# Free-molecular coagulation: why the mean radius grows as $t^{2/5}$

Clusters that collide and merge become fewer and larger while their total volume stays fixed. This tutorial derives, for clusters that fly freely between collisions, the number density $N\propto t^{-6/5}$ and the mean radius $\bar a\propto t^{2/5}$, together with both prefactors. It then evaluates them for a model of copper clusters in a magnetron gas-aggregation source.

## 1. Premises and conventions

1. Clusters are compact spheres of one mass density $\rho$. A cluster of volume $v$ has radius $a=(3v/4\pi)^{1/3}$ and mass $\rho v$.
2. Two clusters that touch merge into one sphere, and their volumes add.
3. Cluster velocities are Maxwellian at the gas temperature $T$. Over distances of the order of the sum of two radii, clusters move in straight lines (free-molecular collisions).
4. Clusters are neutral and exert no force on each other before contact. Section 6 states what charge changes.
5. The cluster population is spatially uniform. Nucleation, condensation of vapour, evaporation and wall loss are absent during the growth considered.
6. The size distribution has reached a self-similar form: its shape is constant when volume is measured in units of the mean volume. All integrals written below converge.

The distribution $n(v,t)$ is defined so that $n\,dv$ is the number of clusters per unit gas volume with volume between $v$ and $v+dv$. Its first two moments are

$$N(t)=\int_0^\infty n\,dv,\qquad \phi=\int_0^\infty v\,n\,dv .$$

Here $N$ is the number density and $\phi$ is the cluster volume per unit gas volume, a pure number. The mean cluster volume is $\phi/N$.

## 2. The collision kernel

Let two clusters have volumes $v$ and $u$, radii $a_v$ and $a_u$, and masses $\rho v$ and $\rho u$. Each Cartesian component of their relative velocity is the difference of two independent Gaussian variables, so its variance is

$$\frac{k_BT}{\rho v}+\frac{k_BT}{\rho u}=\frac{k_BT}{\mu},\qquad \frac1\mu=\frac1\rho\left(\frac1v+\frac1u\right).$$

The relative speed $g$ is therefore Maxwellian with the reduced mass $\mu$, and its mean is

$$\bar g=\int_0^\infty g\,4\pi g^2\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}e^{-\mu g^2/2k_BT}\,dg=\sqrt{\frac{8k_BT}{\pi\mu}} .$$

Straight paths lead to contact when the impact parameter is below $a_v+a_u$. The cross-section is $\pi(a_v+a_u)^2$, and the kernel, which is the collision rate per pair times the gas volume, is

$$\beta(v,u)=\pi(a_v+a_u)^2\,\bar g .$$

Inserting the radii and $\mu$ gives

$$\beta(v,u)=K\,b(v,u),\qquad b(v,u)=\left(v^{1/3}+u^{1/3}\right)^2\left(\frac1v+\frac1u\right)^{1/2},$$

$$K=\pi\left(\frac{3}{4\pi}\right)^{2/3}\sqrt{\frac{8k_BT}{\pi\rho}}=\left(\frac{3}{4\pi}\right)^{1/6}\sqrt{\frac{6k_BT}{\rho}} .$$

Multiply both volumes by a factor $s$. The first bracket of $b$, squared, gains $s^{2/3}$, and the second factor gains $s^{-1/2}$. Hence

$$b(sv,su)=s^{1/6}\,b(v,u).$$

Since $v\propto a^3$, multiplying both radii by a common factor changes the kernel by the square root of that factor. This is the meaning of the statement that the kernel scales as $a^{1/2}$: the cross-section contributes $a^2$ and the thermal speed contributes $a^{-3/2}$.

## 3. The population balance and its moments

Mergers create clusters of volume $v$ from pairs $(v-u,u)$ and remove clusters of volume $v$ when they meet any partner. This is the Smoluchowski equation:

$$\frac{\partial n(v)}{\partial t}=\frac12\int_0^v\beta(v-u,u)\,n(v-u)\,n(u)\,du-n(v)\int_0^\infty\beta(v,u)\,n(u)\,du .$$

The factor $\tfrac12$ prevents each pair from being counted twice.

Multiply by a function $f(v)$ and integrate over $v$. In the gain term, replace $v-u$ by a new variable, which then runs from 0 to $\infty$ independently of $u$. In the loss term, use the symmetry of $\beta$ to replace $f(v)$ by $\tfrac12[f(v)+f(u)]$. The result is

$$\frac{d}{dt}\int_0^\infty f\,n\,dv=\frac12\int_0^\infty\!\!\int_0^\infty\left[f(v+u)-f(v)-f(u)\right]\beta(v,u)\,n(v)\,n(u)\,dv\,du .$$

Three choices of $f$ are needed:

- $f=1$: the bracket is $-1$, so each merger removes one cluster.
- $f=v$: the bracket vanishes, so $\phi$ is constant.
- $f=v^2$: the bracket is $2vu$, which gives the growth of the second moment $M_2=\int_0^\infty v^2n\,dv$.

## 4. Self-similar growth

Premise 6 is written as

$$n(v,t)=\frac{N^2}{\phi}\,\psi(\eta),\qquad \eta=\frac{vN}{\phi},\qquad \int_0^\infty\psi\,d\eta=\int_0^\infty\eta\,\psi\,d\eta=1 .$$

The two normalisations reproduce the definitions of $N$ and $\phi$.

**Left side of the balance.** At fixed $v$, $\partial\eta/\partial t=(\eta/N)\,dN/dt$. The product rule gives

$$\frac{\partial n}{\partial t}=\frac{N}{\phi}\frac{dN}{dt}\left(2\psi+\eta\psi'\right).$$

**Right side.** Both terms contain two factors $N^2/\phi$ from the distributions, one factor $\phi/N$ from $du$, and one factor $K(\phi/N)^{1/6}$ from the homogeneous kernel. Therefore

$$\text{right side}=K\left(\frac{\phi}{N}\right)^{1/6}\frac{N^3}{\phi}\,Q(\eta),$$

$$Q(\eta)=\frac12\int_0^\eta b(\eta-\xi,\xi)\,\psi(\eta-\xi)\,\psi(\xi)\,d\xi-\psi(\eta)\int_0^\infty b(\eta,\xi)\,\psi(\xi)\,d\xi .$$

**Separation.** Equating the two sides and dividing by the time-dependent factors on the right gives

$$\left[\frac{1}{K\phi^{1/6}N^{11/6}}\frac{dN}{dt}\right]\left(2\psi+\eta\psi'\right)=Q(\eta).$$

The square bracket depends on time alone, and the other quantities depend on $\eta$ alone. The bracket is thus a constant. Integrating over $\eta$ determines it. With $\eta\psi\to0$ at both ends, integration by parts gives

$$\int_0^\infty(2\psi+\eta\psi')\,d\eta=2-1=1 .$$

The gain part of $Q$ integrates to $B/2$ and the loss part to $-B$, where

$$B=\int_0^\infty\!\!\int_0^\infty b(\eta,\xi)\,\psi(\eta)\,\psi(\xi)\,d\eta\,d\xi .$$

The constant is $-B/2$, and the number density obeys

$$\frac{dN}{dt}=-\frac12\,KB\,\phi^{1/6}N^{11/6}.$$

**Integration.** Multiplying by $-\tfrac56N^{-11/6}$ turns the left side into the derivative of $N^{-5/6}$:

$$\frac{d}{dt}N^{-5/6}=\frac{5}{12}KB\,\phi^{1/6}.$$

The right side is constant. If the distribution is self-similar from $t=0$, when $N=N_0$, then

$$N(t)=N_0\left(1+\frac t\tau\right)^{-6/5},\qquad \tau=\frac{12}{5\,KB\,\phi^{1/6}N_0^{5/6}} .$$

For $t\gg\tau$ the initial density drops out:

$$N(t)\to\left(\frac{5}{12}KB\,\phi^{1/6}t\right)^{-6/5}\propto t^{-6/5}.$$

**Mean radius.** Averaging $a=(3v/4\pi)^{1/3}$ with $v=\eta\phi/N$ gives

$$\bar a=C\left(\frac{3\phi}{4\pi N}\right)^{1/3},\qquad C=\int_0^\infty\eta^{1/3}\psi\,d\eta .$$

Because $C$ is constant, $\bar a\propto N^{-1/3}$. Inserting the late-time density yields

$$\boxed{\;\bar a(t)\to C\left(\frac{3}{4\pi}\right)^{1/3}\left(\frac{5}{12}KB\,\phi\,t\right)^{2/5}\propto t^{2/5}\;}$$

The exponents follow from the kernel's degree $1/6$ and the fixed $\phi$. The shape $\psi$ enters through the constants $B$ and $C$.

The plot below shows the mean radius in units of its initial value $\bar a(0)$ against $t/\tau$, for the full solution $(1+t/\tau)^{2/5}$ and the late-time law $(t/\tau)^{2/5}$; in these units the curves contain no further parameters. The radius stays near its initial value for $t\ll\tau$ and joins the straight line of the power law for $t\gg\tau$. At $t=\tau$ the full solution still lies above the late-time law by a factor of 1.32.

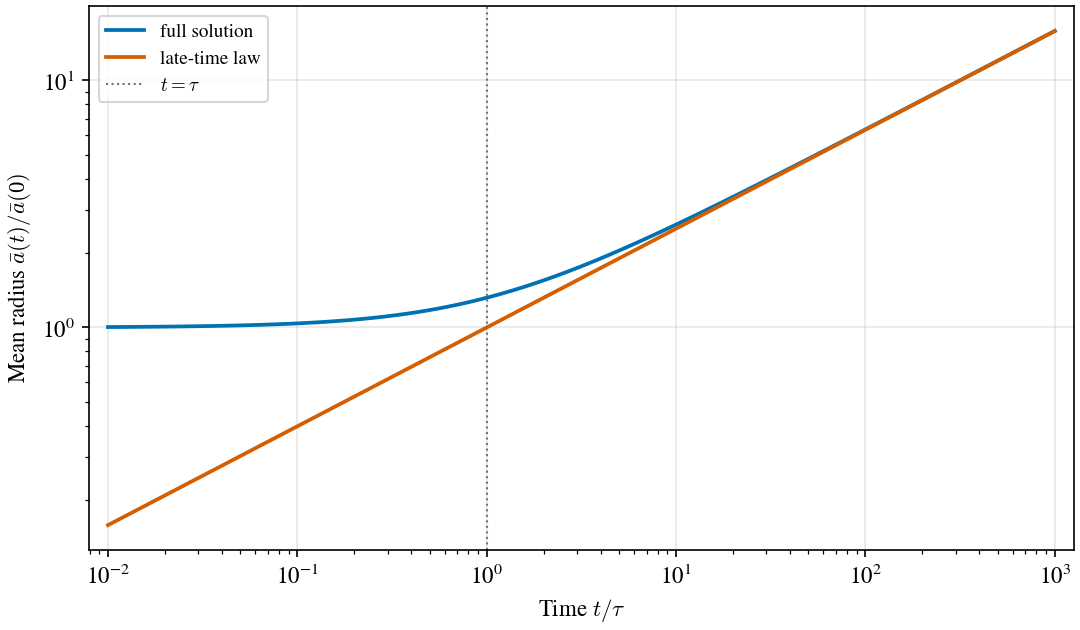

## 5. Prefactors from a log-normal closure

To obtain numbers, replace $\psi$ by a log-normal trial profile and require the moment equations for $f=1$, $v$ and $v^2$ to hold. Let $\ln\eta$ be Gaussian with variance $s^2$. The condition that the mean of $\eta$ is 1 sets the mean of $\ln\eta$ to $-s^2/2$, and the mean of $\eta^2$ is then $e^{s^2}$.

**Reduction of the double integral.** For two independent clusters, define

$$S=\tfrac12(\ln\eta+\ln\xi),\qquad D=\tfrac12(\ln\eta-\ln\xi).$$

These are independent Gaussian variables, each with variance $s^2/2$; their means are $-s^2/2$ and 0. With $\eta=e^{S+D}$ and $\xi=e^{S-D}$, the kernel factorises:

$$b(\eta,\xi)=e^{S/6}\;4\cosh^2\!\left(\frac D3\right)\sqrt{2\cosh D} .$$

Let $J$ be the average of the factor that depends on $D$. A Gaussian variable of mean $m$ and variance $q$ satisfies $\langle e^{kS}\rangle=e^{km+k^2q/2}$. With $k=1/6$,

$$B=J\exp\left(-\frac{s^2}{12}+\frac{s^2}{144}\right)=J\,e^{-11s^2/144}.$$

The second-moment equation needs the average of $\eta\xi\,b$. Since $\eta\xi=e^{2S}$, the exponent is now $k=13/6$:

$$B_2=\langle\eta\xi\,b\rangle=J\exp\left(-\frac{13s^2}{12}+\frac{169s^2}{144}\right)=J\,e^{13s^2/144}.$$

**Determination of the width.** The moment equation for $f=v^2$ gives

$$\frac{dM_2}{dt}=K\phi^2\left(\frac\phi N\right)^{1/6}B_2 .$$

Self-similarity gives $M_2=e^{s^2}\phi^2/N$. Differentiating this and inserting the equation for $dN/dt$ gives

$$\frac{dM_2}{dt}=\frac12e^{s^2}K\phi^2\left(\frac\phi N\right)^{1/6}B .$$

Equality requires $B_2=\tfrac12e^{s^2}B$. The factor $J$ cancels:

$$e^{13s^2/144}=\frac12\,e^{s^2-11s^2/144}\quad\Rightarrow\quad e^{-5s^2/6}=\frac12\quad\Rightarrow\quad s^2=\frac65\ln2 .$$

The constants of the closure are therefore

$$B=2^{-11/120}J,\qquad C=e^{-s^2/6+s^2/18}=e^{-s^2/9}=2^{-2/15}.$$

The remaining one-dimensional Gaussian average gives $J=$ 6.585, hence $B=$ 6.179 and $C=$ 0.9117. The geometric standard deviation of the radius is $e^{s/3}=$ 1.355.

## 6. What "weakly charged" must mean

Let two clusters have an unscreened Coulomb energy $U$ at contact, with polarisation neglected, and define $w=U/k_BT$. Conservation of energy and angular momentum changes the contact cross-section at relative kinetic energy $E$ by the factor $1-U/E$; contact requires $E>U$ when $U>0$. Averaging over the Maxwellian flux with $x=E/k_BT$ multiplies the kernel by

$$\int_w^\infty(x-w)e^{-x}\,dx=e^{-w}\quad(w>0),\qquad \int_0^\infty(x+|w|)e^{-x}\,dx=1+|w|\quad(w<0).$$

At fixed charges, $w$ varies inversely with the sum of the radii, so these factors break the homogeneity used in Section 4. They tend to 1 for $|w|\ll1$. This inequality, for the pairs that carry the growth, is the condition under which charged clusters follow the neutral law.

## 7. Illustration: copper clusters in a gas-aggregation source

Consider neutral model clusters of copper in argon at 400 K and 20 Pa. The clusters hold 10¹⁴ copper atoms per cm³ of gas, each of mass 63.55 amu. The cluster mass density is assumed to be 9000 kg/m³. Growth starts at $t=0$ from a self-similar population with an assumed mean size of 20 atoms. The results below belong to this model and to the log-normal closure.

The volume fraction is the mass of copper per unit gas volume divided by $\rho$:

$$\phi=\frac{n_{\rm Cu}m_{\rm Cu}}{\rho},$$

which equals 1.17 × 10⁻⁹. The initial number density is 5.00 × 10¹² cm⁻³, and the formula of Section 4 gives $\tau=$ 2.07 ms. Both times in the table exceed $\tau$ by more than a factor of 20.

| Time (s) | $N$ (cm⁻³) | Mean atoms per cluster | $\bar a$ (nm) | $\bar a$, late-time law (nm) |
|---|---|---|---|---|
| 0.05 | 1.04 × 10¹¹ | 959 | 1.27 | 1.25 |
| 0.5 | 6.87 × 10⁹ | 1.45 × 10⁴ | 3.14 | 3.13 |

**Check of free flight.** Take a cluster with the mean radius at the later time. Its mean thermal speed is 3.48 m/s, less than a fiftieth of the mean argon speed $\bar c_g$, so the argon hit rate is evaluated for a cluster at rest. The one-sided flux $n_g\bar c_g/4$ on the area $4\pi\bar a^2$ gives the rate $\pi\bar a^2n_g\bar c_g$, with $n_g=p/k_BT$. Dividing the cluster speed by this rate gives a straight path of 67.5 nm between hits. This is more than five times the contact distance $2\bar a=$ 6.27 nm, in accord with premise 3.

**Check of the charge condition.** For two such clusters with one elementary charge each, $|w|=$ 6.66, which is greater than 1. Singly charged pairs of this size do not meet the condition of Section 6, so the calculated growth applies to the neutral population assumed here.

**Scaling.** Between the two times, which differ by a factor of 10, the late-time law multiplies the mean radius by 2.51 and the number density by 0.0631. The full solution, which retains $\tau$, gives 2.48 and 0.0659. At the later time the full mean radius is 3.14 nm, and it exceeds the late-time value by the factor $(1+\tau/t)^{2/5}=$ 1.0017.